\section{The Johnson--Lippmann operator and the $\kappa\to-\kappa$ degeneracy}

\subsection{Conventions and statement}

We set $\hbar=c=1$. An electron of mass $m$ moves in the field of a fixed point nucleus of charge number $Z$:
\begin{equation}
H=\boldsymbol\alpha\cdot\mathbf p+\beta m-\frac{a}{r},\qquad a=Z\alpha>0,
\label{jl:H}
\end{equation}
where $\alpha$ is the fine-structure constant. In the Dirac representation
\begin{equation}
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
\gamma_5=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\boldsymbol\Sigma=\begin{pmatrix}\boldsymbol\sigma&0\\0&\boldsymbol\sigma\end{pmatrix},\quad
\boldsymbol\alpha=\gamma_5\boldsymbol\Sigma .
\end{equation}
With $\mathbf L=\mathbf r\times\mathbf p$ and $\mathbf J=\mathbf L+\boldsymbol\Sigma/2$, define
\begin{equation}
\Lambda=\boldsymbol\Sigma\cdot\mathbf L+1,\qquad K=-\beta\Lambda .
\end{equation}
The operator $K$ commutes with $H$ and $\mathbf J$ and has eigenvalues $\kappa=\pm(j+\frac12)$; an $s_{1/2}$ state has $\kappa=-1$. A bound state is a normalisable eigenstate with energy $|E|<m$. We write $\varepsilon=E/m$ and $\gamma=\sqrt{\kappa^2-a^2}$.

The Johnson--Lippmann operator is
\begin{equation}
A=\boldsymbol\Sigma\cdot\hat{\mathbf r}+\frac{i}{am}K\gamma_5(H-\beta m).
\label{jl:A}
\end{equation}
If $K$ is defined with the opposite sign, the second term is written with a minus sign. We prove
\begin{equation}
[A,H]=0,\qquad[A,\mathbf J]=0,\qquad\{A,K\}=0,
\label{jl:comm}
\end{equation}
\begin{equation}
A^2=1+\frac{K^2(H^2-m^2)}{(am)^2}.
\label{jl:square}
\end{equation}
On a bound state $A^2$ therefore has the value
\begin{equation}
\Delta=1-\frac{\kappa^2(1-\varepsilon^2)}{a^2}.
\label{jl:Delta}
\end{equation}
For the spectral statements we take $a<1$ and require the wave function to behave as $r^{\gamma-1}$ at the origin; for $a\le\sqrt3/2$ this behaviour follows from normalisability. Under these premises we prove that every bound state obeys
\begin{equation}
\varepsilon\ge\frac{\gamma}{|\kappa|}.
\label{jl:bound}
\end{equation}
Above this bound, $A$ pairs states of equal energy and opposite $\kappa$. Equality holds for the states with radial quantum number $n_r=0$, which have $\kappa<0$ and are annihilated by $A$.

\subsection{First derivation: operator algebra and positivity}

\paragraph{Anticommutators.}
For $\mathbf V=\hat{\mathbf r}$ or $\mathbf p$ one has $\mathbf L\cdot\mathbf V=\mathbf V\cdot\mathbf L=0$ and $\mathbf L\times\mathbf V+\mathbf V\times\mathbf L=2i\mathbf V$. The product rule
\begin{equation}
(\boldsymbol\Sigma\cdot\mathbf U)(\boldsymbol\Sigma\cdot\mathbf V)=\mathbf U\cdot\mathbf V+i\boldsymbol\Sigma\cdot(\mathbf U\times\mathbf V)
\label{jl:pauli}
\end{equation}
then gives $\{\Lambda,\boldsymbol\Sigma\cdot\mathbf V\}=0$. Hence $K$ anticommutes with $\boldsymbol\Sigma\cdot\hat{\mathbf r}$ and $\boldsymbol\Sigma\cdot\mathbf p$, and, through its factor $\beta$, with $\gamma_5$. Put
\begin{equation}
S=\boldsymbol\Sigma\cdot\hat{\mathbf r},\qquad T=iK\gamma_5,\qquad D=H-\beta m=\boldsymbol\alpha\cdot\mathbf p-\frac ar,
\end{equation}
so that $A=S+TD/(am)$. The operators $S$ and $T$ are Hermitian, and $D$ commutes with $K$ and $\gamma_5$. It follows that
\begin{equation}
S^2=1,\quad T^2=K^2,\quad\{S,T\}=\{\beta,T\}=0,\quad[T,D]=0.
\label{jl:alg}
\end{equation}
Since $K$ anticommutes with $S$ and $T$, it anticommutes with $A$. Since $S$, $T$ and $D$ are rotational scalars, $A$ commutes with $\mathbf J$.

\paragraph{Conservation.}
We have $\mathbf p\cdot\hat{\mathbf r}-\hat{\mathbf r}\cdot\mathbf p=-2i/r$ and $\hat{\mathbf r}\times\mathbf p=-\mathbf p\times\hat{\mathbf r}=\mathbf L/r$. Equation~\eqref{jl:pauli} thus yields $[\boldsymbol\Sigma\cdot\mathbf p,S]=-2i\Lambda/r$. As $S$ commutes with $\beta$, $\gamma_5$ and $r$,
\begin{equation}
[H,S]=[D,S]=-\frac{2i}{r}\gamma_5\Lambda=\frac{2}{r}\beta T.
\label{jl:HS}
\end{equation}
The mass term gives $[H,T]=2m\beta T$ and $[H,D]=2m\beta\,\boldsymbol\alpha\cdot\mathbf p$. Therefore
\begin{equation}
[H,TD]=2m\beta T\,(D-\boldsymbol\alpha\cdot\mathbf p)=-\frac{2am}{r}\beta T.
\label{jl:HTD}
\end{equation}
Divided by $am$, this cancels Eq.~\eqref{jl:HS}, which completes the proof of Eq.~\eqref{jl:comm}.

\paragraph{The square.}
By Eq.~\eqref{jl:alg} the cross terms in $A^2$ combine into $STD+TDS=T[D,S]=-2\beta K^2/r$. Thus
\begin{equation}
A^2=1+\frac{K^2}{(am)^2}\left(D^2-\frac{2am}{r}\beta\right).
\end{equation}
Because $\{\beta,D\}=-2a\beta/r$, the bracket equals $(D+\beta m)^2-m^2=H^2-m^2$. This is Eq.~\eqref{jl:square}.

\paragraph{The bound and the pairing.}
Take $a<1/2$. Hardy's inequality $\langle r^{-2}\rangle\le4\langle p^2\rangle$ and the Kato--Rellich theorem make $H$ self-adjoint on the spinors that are square integrable together with their first derivatives. On the bound states of given $E$, $j$ and $m_j$, the operator $A$ acts as $S+T(E-\beta m)/(am)$. This preserves the domain of $H$: $S$ does so by Hardy's inequality, and $T$ is bounded at fixed $j$ and commutes with $p^2$. So $A$ maps that eigenspace into itself.

Matrix elements of $\beta T=[H,T]/(2m)$ vanish between states of equal energy. Within the eigenspace $A$ therefore has the matrix elements of $S+ET/(am)$ and is Hermitian. For a normalised state $\psi$,
\begin{equation}
\Delta=\langle\psi|A^2\psi\rangle=\|A\psi\|^2\ge0,
\end{equation}
which means $\varepsilon^2\ge\gamma^2/\kappa^2$. To fix the sign of $E$, take the squared norm of both sides of $(\boldsymbol\alpha\cdot\mathbf p+\beta m)\psi=(E+a/r)\psi$:
\begin{equation}
2aE\langle r^{-1}\rangle=m^2-E^2+\langle p^2\rangle-a^2\langle r^{-2}\rangle>0.
\end{equation}
The inequality follows from $|E|<m$ and Hardy's inequality. Hence $E>0$, and Eq.~\eqref{jl:bound} holds. If $\Delta>0$, then $A\psi/\sqrt\Delta$ is a normalised state with the same $E$, $j$ and $m_j$ and opposite $\kappa$, and the same operation applied to it returns $\psi$. If $\Delta=0$, then $A\psi=0$.

\paragraph{The kernel.}
Let $W=i\boldsymbol\alpha\cdot\hat{\mathbf r}$, so that $W^2=-1$, $\{W,\beta\}=0$ and $ST=-WK$. For an eigenstate of $H$ and $K$, the condition $SA\psi=0$ takes the two equivalent forms
\begin{equation}
W(\varepsilon-\beta)\psi=\frac a\kappa\psi,\qquad(aW-\kappa\beta)\psi=-\kappa\varepsilon\psi .
\label{jl:kernel}
\end{equation}
Equation~\eqref{jl:pauli} gives $\boldsymbol\alpha\cdot\mathbf p=-W(\partial_r+1/r+\beta K/r)$. The Dirac equation then becomes
\begin{equation}
\partial_r(r\psi)=\left[mW(\varepsilon-\beta)+\frac{aW-\kappa\beta}{r}\right]r\psi=\left(\frac{am}{\kappa}-\frac{\kappa\varepsilon}{r}\right)r\psi .
\end{equation}
For $\kappa>0$ the solution grows exponentially. For $\kappa<0$ and $\varepsilon=\gamma/|\kappa|$ it is
\begin{equation}
r\psi=r^\gamma e^{-amr/|\kappa|}\chi ,
\end{equation}
with $\chi$ in the two-dimensional space of spin-angle functions of given $\kappa$ and $m_j$. There $W(\varepsilon-\beta)$ is traceless and has the square $1-\varepsilon^2=a^2/\kappa^2$, so Eq.~\eqref{jl:kernel} fixes one $\chi$ up to a factor. The state exists, and it lies in the domain of $H$ because $\gamma>1/2$. Its power and exponential multiply a polynomial of degree zero: it is the state $n_r=0$.

\subsection{Second derivation: intertwining the radial equations}

\paragraph{Separation.}
Let the spherical spinors obey $(\boldsymbol\sigma\cdot\mathbf L+1)\Omega_\kappa=-\kappa\Omega_\kappa$ and $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_\kappa=-\Omega_{-\kappa}$, with $m_j$ suppressed. Write
\begin{equation}
\psi=\frac1r\begin{pmatrix}G\,\Omega_\kappa\\iF\,\Omega_{-\kappa}\end{pmatrix},\quad
u=\begin{pmatrix}G\\F\end{pmatrix},\quad
\eta=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\quad
\tau=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\label{jl:spinor}
\end{equation}
The identity $\boldsymbol\sigma\cdot\mathbf p\,(G\Omega_\kappa/r)=(i/r)(G'+\kappa G/r)\Omega_{-\kappa}$ reduces $H$ to
\begin{equation}
H_\kappa=\begin{pmatrix}m-a/r&-\partial_r+\kappa/r\\\partial_r+\kappa/r&-m-a/r\end{pmatrix}.
\end{equation}
The equation $H_\kappa u=Eu$ is equivalent to
\begin{equation}
u'=\left(P+\frac{Q_\kappa}{r}\right)u,\qquad P=\eta(E-m\tau),\qquad Q_\kappa=a\eta-\kappa\tau .
\label{jl:system}
\end{equation}
Matrix multiplication gives
\begin{equation}
P^2=m^2-E^2,\qquad Q_\kappa^2=\gamma^2,\qquad\{P,Q_\kappa\}=-2aE.
\label{jl:PQ}
\end{equation}

\paragraph{The intertwiner.}
We seek a matrix $M$, independent of $r$, that carries every solution for $\kappa$ into a solution for $-\kappa$ at the same energy. This requires $MP=PM$ and $MQ_\kappa=Q_{-\kappa}M$. Since $P$ is a $2\times2$ matrix and not a multiple of the identity, the first condition forces $M=x+yP$ with numbers $x$ and $y$. Using $\{P,\tau\}=0$ and $[P,\eta]=-2m\tau$, we find
\begin{equation}
MQ_\kappa-Q_{-\kappa}M=-2(\kappa x+amy)\,\tau .
\end{equation}
The intertwiner thus exists and is unique up to a factor. With $x=-1$,
\begin{equation}
M_\kappa=-1+\frac{\kappa P}{am}=\begin{pmatrix}-1&\kappa(1+\varepsilon)/a\\\kappa(1-\varepsilon)/a&-1\end{pmatrix},\qquad M_{-\kappa}M_\kappa=\Delta .
\label{jl:M}
\end{equation}

\paragraph{From the matrix to the operator.}
Replacing $E$ by $H_\kappa$ defines
\begin{equation}
A_\kappa=-1+\frac{\kappa}{am}\,\eta\,(H_\kappa-m\tau),
\label{jl:Arad}
\end{equation}
which acts as $M_\kappa$ on every solution of Eq.~\eqref{jl:system}, normalisable or not. The two operators
\begin{equation}
H_{-\kappa}A_\kappa-A_\kappa H_\kappa,\qquad A_{-\kappa}A_\kappa-1-\frac{\kappa^2(H_\kappa^2-m^2)}{(am)^2}
\label{jl:two}
\end{equation}
therefore annihilate all such solutions, for every $E$. The coefficient of $\partial_r$ in $H_\kappa$ is the invertible matrix $-\eta$, so each of them can be written as $\sum_{k=0}^2C_k(r)H_\kappa^k$ with matrix functions $C_k$. On a solution this gives $\sum_kC_k(r)E^ku(r)$. Both $E$ and the value of $u$ at any one radius are arbitrary, so all $C_k$ vanish, and both operators are zero.

It remains to identify $A_\kappa$. By Eq.~\eqref{jl:spinor}, $\boldsymbol\Sigma\cdot\hat{\mathbf r}$ sends $u$ in channel $\kappa$ to $-u$ in channel $-\kappa$. The matrix $\gamma_5$ sends it to $i\eta u$ in channel $-\kappa$, so $iK\gamma_5$ acts as $\kappa\eta$. Hence Eq.~\eqref{jl:Arad} is the radial form of Eq.~\eqref{jl:A}. It reverses $\kappa$, preserves $j$ and $m_j$, and does not depend on $m_j$. Together with the vanishing of the operators~\eqref{jl:two}, this proves Eqs.~\eqref{jl:comm} and~\eqref{jl:square}.

\paragraph{The spectrum.}
Take $a<1$, put $\lambda=\sqrt{m^2-E^2}$ and $\nu=aE/\lambda$, and select the solution regular at the origin,
\begin{equation}
u=r^\gamma e^{-\lambda r}\sum_{k\ge0}c_kr^k,\qquad Q_\kappa c_0=\gamma c_0 .
\end{equation}
With the projector $\Pi=(1+P/\lambda)/2$, Eq.~\eqref{jl:system} requires $(\gamma+k-Q_\kappa)c_k=2\lambda\Pi c_{k-1}$ for $k\ge1$. Equation~\eqref{jl:PQ} supplies the inverse of the left-hand matrix and the relation $\Pi Q_\kappa\Pi=-\nu\Pi$. Therefore
\begin{equation}
c_k=\frac{2\lambda(\gamma+k+Q_\kappa)}{k(k+2\gamma)}\Pi c_{k-1},\qquad
\Pi c_k=\frac{2\lambda(k+\gamma-\nu)}{k(k+2\gamma)}\Pi c_{k-1}.
\end{equation}
The projected series sums to ${}_1F_1(\gamma+1-\nu;2\gamma+1;2\lambda r)\,\Pi c_0$. It grows as $e^{2\lambda r}$ times a power of $r$ unless it terminates or vanishes, which leaves two cases.

In the first, $\nu-\gamma=n_r$ is a positive integer. The full series is then a polynomial of degree $n_r$, for either sign of $\kappa$.

In the second, $\Pi c_0=0$, the series reduces to $c_0$, and $Pc_0=-\lambda c_0$. Applying $\{P,Q_\kappa\}$ to $c_0$ gives $\nu=\gamma$, that is $n_r=0$, $\varepsilon=\gamma/|\kappa|$ and $\lambda=am/|\kappa|$. The upper rows of the two eigenvalue equations for $c_0$ are compatible when
\begin{equation}
\kappa+\gamma=-\frac{a\lambda}{m+E}=\gamma-|\kappa| ,
\end{equation}
which holds for $\kappa<0$ and fails for $\kappa>0$.

In both cases $\nu=n_r+\gamma>0$, so $E>0$ and
\begin{equation}
\varepsilon=\frac{n_r+\gamma}{N},\qquad N^2=(n_r+\gamma)^2+a^2,\qquad
\Delta=1-\frac{\kappa^2}{N^2}=\frac{n_r(n_r+2\gamma)}{N^2}.
\label{jl:spectrum}
\end{equation}
The energy increases with $n_r$, which proves Eq.~\eqref{jl:bound}. For $n_r\ge1$ the constant matrix $M_\kappa$ is invertible and preserves regularity and normalisability, so it pairs the states $\pm\kappa$. For $n_r=0$ one has $M_\kappa c_0=(-1-\kappa/|\kappa|)c_0=0$.

\subsection{The Runge--Lenz limit for Li$^{2+}$}

Since $\Lambda$ anticommutes with $\boldsymbol\Sigma\cdot\mathbf p$, Eq.~\eqref{jl:pauli} gives $i\Lambda\,\boldsymbol\Sigma\cdot\mathbf p=\frac12\boldsymbol\Sigma\cdot(\mathbf p\times\mathbf L-\mathbf L\times\mathbf p)$. Equation~\eqref{jl:A} becomes
\begin{equation}
A=\boldsymbol\Sigma\cdot\hat{\mathbf r}-\frac{\beta\,\boldsymbol\Sigma\cdot(\mathbf p\times\mathbf L-\mathbf L\times\mathbf p)}{2am}-\frac{iK\gamma_5}{mr}.
\end{equation}
In the variable $\rho=amr$ the diagonal blocks are independent of $a$, while the last term carries a factor $a$. As $a\to0$ at fixed $\rho$, the action on the upper component is therefore
\begin{equation}
A\to-\boldsymbol\sigma\cdot\mathbf R,\qquad\mathbf R=\frac{\mathbf p\times\mathbf L-\mathbf L\times\mathbf p}{2am}-\hat{\mathbf r},
\end{equation}
where $\mathbf R$ is the dimensionless Runge--Lenz vector. With $n=n_r+|\kappa|$ one has $N^2=n^2-2n_r(|\kappa|-\gamma)$, and so
\begin{equation}
\Delta=1-\frac{\kappa^2}{n^2}-\frac{n_r|\kappa|}{n^4}a^2+O(a^4).
\label{jl:limit}
\end{equation}
The pairing becomes the degeneracy of the orbital angular momenta $l=|\kappa|-1$ and $l=|\kappa|$ within a shell. By Eq.~\eqref{jl:Arad} the limiting radial map is $G\mapsto-G+\kappa(\partial_\rho+\kappa/\rho)G$. For $\kappa=-1$ it sends the normalised $2s$ function to a multiple of the normalised $2p$ function:
\begin{equation}
\frac{\rho(1-\rho/2)e^{-\rho/2}}{\sqrt2}\;\longmapsto\;\frac{\sqrt3}{2}\,\frac{\rho^2e^{-\rho/2}}{2\sqrt6}.
\end{equation}
The squared factor is $3/4$, the limit of Eq.~\eqref{jl:limit} for this pair.

For Li$^{2+}$, $Z=3$ and $a=0.021892$. The Hamiltonian~\eqref{jl:H} with the electron mass then gives, through Eq.~\eqref{jl:spectrum}, the following levels.
\begin{center}
\begin{tabular}{lccccc}
States & $|\kappa|$ & $n_r$ & $m-E$ (eV) & $\Delta$ & $1-\kappa^2/n^2$\\
\hline
$1s_{1/2}$ & 1 & 0 & 122.4659 & 0 & 0\\
$2s_{1/2},\,2p_{1/2}$ & 1 & 1 & 30.6174 & 0.749970 & $3/4$\\
$2p_{3/2}$ & 2 & 0 & 30.6137 & 0 & 0\\
$3s_{1/2},\,3p_{1/2}$ & 1 & 2 & 13.6073 & 0.888877 & $8/9$\\
$3p_{3/2},\,3d_{3/2}$ & 2 & 1 & 13.6062 & 0.555544 & $5/9$
\end{tabular}
\end{center}
For the $n=2$ pair, $(\Delta-3/4)/a^2=-0.06251$, compared with the coefficient $-1/16$ in Eq.~\eqref{jl:limit}.

The expansion~\eqref{jl:limit} can be tested at larger coupling against the exact $\Delta$ of Eq.~\eqref{jl:spectrum}: the figure shows the departure from the Runge--Lenz value $1-\kappa^2/n^2$ for the three pairs of the table, together with the term $-n_r|\kappa|a^2/n^4$, which is the same for both $n=3$ pairs. For Li$^{2+}$, at $a=0.0219$, this term suffices. As $a\to1$ the pairs with $|\kappa|=1$, for which $\gamma\to0$, fall well below it, while the pair with $|\kappa|=2$ stays close to it.

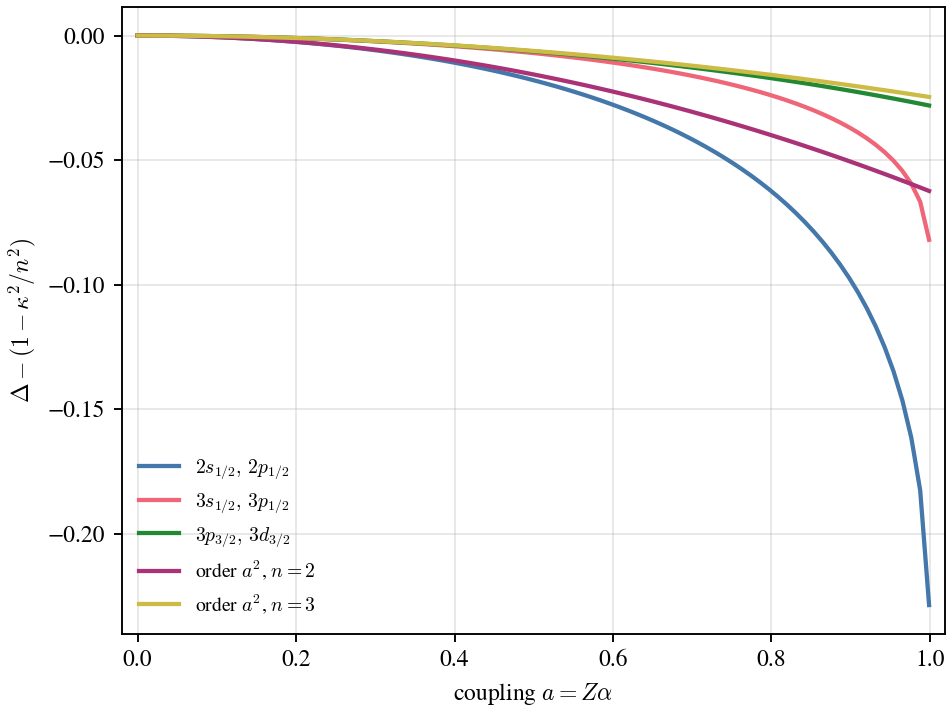

\subsection{What each route assumes}

Both routes assume Eq.~\eqref{jl:H}: one electron, a fixed point nucleus and no further interaction. If a central potential $V(r)$ replaces $-a/r$ in $H$, the steps of Eqs.~\eqref{jl:HS} and~\eqref{jl:HTD} give
\begin{equation}
[H,A]=2\beta T\left(\frac1r+\frac{V}{a}\right),
\end{equation}
so conservation of the operator~\eqref{jl:A} requires $V=-a/r$. In the second route the Coulomb form lets the potential and the centrifugal term share the single matrix $Q_\kappa/r$.

The first route takes the form of $A$ as given. Its operator identities use the canonical commutators and the Dirac algebra on smooth spinors away from the origin, and hold for any $a>0$. Its spectral statements use $a<1/2$, which Li$^{2+}$ satisfies, for the domain of $H$ and the sign of $E$. It yields the bound, the unpaired states and the norm $\sqrt\Delta$ of the partner without an energy formula, and it leaves the energies of the paired levels undetermined.

The second route assumes the separation into spherical spinors, with the stated phases, and seeks an intertwiner independent of $r$. It constructs $A$ and uses neither Hermiticity nor positivity. Its spectral statements use $a<1$, so that $\gamma$ is real and positive for every $\kappa$, and the behaviour $u\sim r^\gamma$ at the origin. For $a\le\sqrt3/2$ the other solution, $u\sim r^{-\gamma}$, is not square integrable, and this behaviour follows from normalisability. For $\sqrt3/2<a<1$ it is an added boundary condition in the channels $|\kappa|=1$. Under these premises the route gives every bound level and shows that each level with $n_r\ge1$ occurs for both signs of $\kappa$.